\textbf{Student.} An exciton at rest in a CdTe/CdMgTe well radiates with lifetime $\tau_0$. Heating the exciton gas leaves the dipole unchanged, so why should the lifetime grow?

\textbf{Lecturer.} Because the share of excitons that can radiate shrinks. Take a well much thinner than the wavelength, in-plane dipoles, and one nonmagnetic background of index $n$ on both sides. Let $f/S$ be the oscillator strength per area for one in-plane polarization, $\omega_0$ the exciton frequency, $k_0=n\omega_0/c$ and $k_z=\sqrt{k_0^2-K^2}$, with $K$ the in-plane wavevector. The sheet current is $j=e(f/S)v$. Tangential $E$ is continuous across the sheet and $H$ jumps by $j$, so the field acting back on the sheet is
\begin{equation}
E=-\frac{j}{2\varepsilon_0 nc}\,g,\qquad g_T=\frac{k_0}{k_z},\qquad g_L=\frac{k_z}{k_0},
\end{equation}
for $j$ perpendicular ($T$) or parallel ($L$) to $K$. The force $eE$ is a friction on an oscillator of mass $m_0$. For damping slow compared with $\omega_0$, its energy decays at the rate
\begin{equation}
\gamma=\frac{g}{\tau_0},\qquad \frac{1}{\tau_0}=\frac{e^2}{2\varepsilon_0 n m_0c}\,\frac{f}{S}.
\label{eq:tau0}
\end{equation}

\textbf{Student.} For $K>k_0$ your $g$ is imaginary, not zero.

\textbf{Lecturer.} Then $E$ is a quarter period out of phase with $j$. It does no mean work, so $\gamma=0$ outside the light cone.

\textbf{Student.} Fine, then average the lifetimes over the thermal gas.

\textbf{Lecturer.} That average is infinite, since the outside states never decay. Let me show what gets averaged, in a model with five levels. Write $u=k_z/k_0$. Inside the cone, put excitons on two rings, $u_+$ and $u_-$, each with a $T$ and an $L$ level. One dark level holds everything outside.

\textbf{Student.} Why two rings? One would be smaller.

\textbf{Lecturer.} States fill the cone uniformly in $K$ space, with density $2u\,du$. The cone means are therefore
\begin{equation}
\langle g_T\rangle=\int_0^1 2u\,\frac{du}{u}=2,\qquad \langle g_L\rangle=\int_0^1 2u^2\,du=\frac23 .
\label{eq:means}
\end{equation}
One ring would need $u=1/2$ for the first and $u=2/3$ for the second. Two rings with statistical weights $u_+$ and $u_-$ satisfy both if $u_++u_-=1$ and $u_+^2+u_-^2=2/3$, which gives
\begin{equation}
u_\pm=\frac12\left(1\pm\frac{1}{\sqrt3}\right),
\end{equation}
or 0.789 and 0.211.

\textbf{Student.} You tuned the rings to get the answer!

\textbf{Lecturer.} I tuned them to two geometric means. Temperature, mass and oscillator strength do not enter $u_\pm$. Temperature and mass enter through the share of the dark level, oscillator strength through $\tau_0$. With kinetic energy $\hbar^2K^2/2M$ and Boltzmann occupation, the thermally weighted number of states, in units of the number in the cone, is
\begin{equation}
\int_0^\infty \frac{2K\,dK}{k_0^2}\,e^{-\hbar^2K^2/2Mk_BT}=\frac{k_BT}{E_0},\qquad E_0=\frac{\hbar^2k_0^2}{2M}.
\end{equation}
For $k_BT\gg E_0$ the Boltzmann factor inside the cone tends to 1. The model sets it to 1, so with $a=E_0/k_BT$ the equilibrium shares are $p=au_\pm/2$ for each bright level and $1-a$ for the dark one.

\textbf{Student.} Once the bright levels empty, the dark one is stuck.

\textbf{Lecturer.} Not if scattering refills them. Let scattering at rate $w$ restore the shares:
\begin{equation}
\dot n_i=-\gamma_i n_i-w\,(n_i-p_iN),\qquad N=\sum_i n_i .
\end{equation}
Insert $n_i\propto e^{-\lambda t}$, solve for $n_i$ and sum:
\begin{equation}
\sum_i\frac{w\,p_i}{w+\gamma_i-\lambda}=1 .
\end{equation}
For $w\to\infty$, the root that stays finite is $\lambda=\sum_i p_i\gamma_i$. Rates are averaged, not lifetimes. Here
\begin{equation}
\lambda=\frac{a}{2\tau_0}\left[2+u_+^2+u_-^2\right]=\frac{4a}{3\tau_0},\qquad
\tau=\frac34\,\frac{k_BT}{E_0}\,\tau_0 .
\label{eq:tau}
\end{equation}

\textbf{Student.} And the real continuum of $K$?

\textbf{Lecturer.} It has the means \eqref{eq:means}, so its high-temperature law is exactly \eqref{eq:tau}. With the Boltzmann factor kept in the cone,
\begin{equation}
\frac{1}{\tau}=\frac{a}{\tau_0}\int_0^1(1+u^2)\,e^{-a(1-u^2)}\,du ,
\label{eq:full}
\end{equation}
which returns \eqref{eq:tau} as $a\to0$.

\textbf{Student.} Numbers, please.

\textbf{Lecturer.} For a model well at 20 K, set $n^2=$ 7.2, the high-frequency dielectric constant of CdTe at 300 K (compiled by Rakita 2019), for well and barrier alike. Assume an exciton energy of 1.6 eV, $M=$ 0.3 $m_0$ and $f/S=$ 0.1 nm$^{-2}$.

\begin{center}
\begin{tabular}{ll}
$\tau_0$ from \eqref{eq:tau0} & 5.06 ps\\
$E_0$ & 0.0601 meV\\
$k_BT/E_0$ & 28.7\\
$\tau$, five levels, \eqref{eq:tau} & 109 ps\\
$\tau$, continuum, \eqref{eq:full} & 111 ps
\end{tabular}
\end{center}

The continuum value is longer because the Boltzmann factor, set to 1 in the five-level model, is below 1 inside the cone except at $K=0$, which lowers the integral in \eqref{eq:full}.

The lifetime $\tau$ is plotted against temperature from the continuum result \eqref{eq:full} and from the high-temperature law \eqref{eq:tau}, with $n^2=$ 7.2, an exciton energy of 1.6 eV, $M=$ 0.3 $m_0$ and $f/S=$ 0.1 nm$^{-2}$ held fixed. The two curves merge on heating. On cooling, the continuum lifetime levels off close to $\tau_0$, while the high-temperature law keeps falling in proportion to $T$.

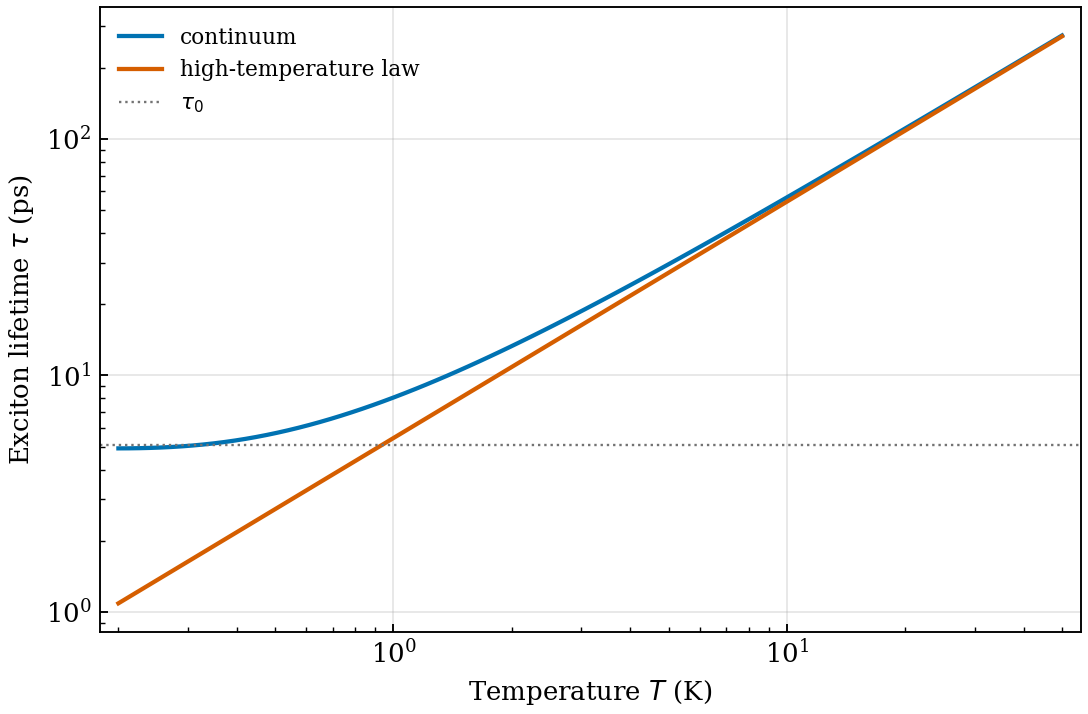

\textbf{Student.} You left out spin-forbidden excitons.

\textbf{Lecturer.} Add equally many nonradiative states with equal population. Every bright share halves, so $\tau$ doubles, to 217 ps in the five-level model.

\textbf{Student.} Would a wire also give $\tau\propto T$?

\textbf{Lecturer.} No. Along one dimension the cone share at $k_BT\gg E_0$ is
\begin{equation}
\frac{2k_0}{\int_{-\infty}^{\infty}e^{-\hbar^2K^2/2Mk_BT}\,dK}=2\sqrt{\frac{E_0}{\pi k_BT}} .
\end{equation}
With a finite, temperature-independent mean rate inside the cone, $\tau\propto T^{1/2}$. The dimension of $K$ space sets the power of $T$.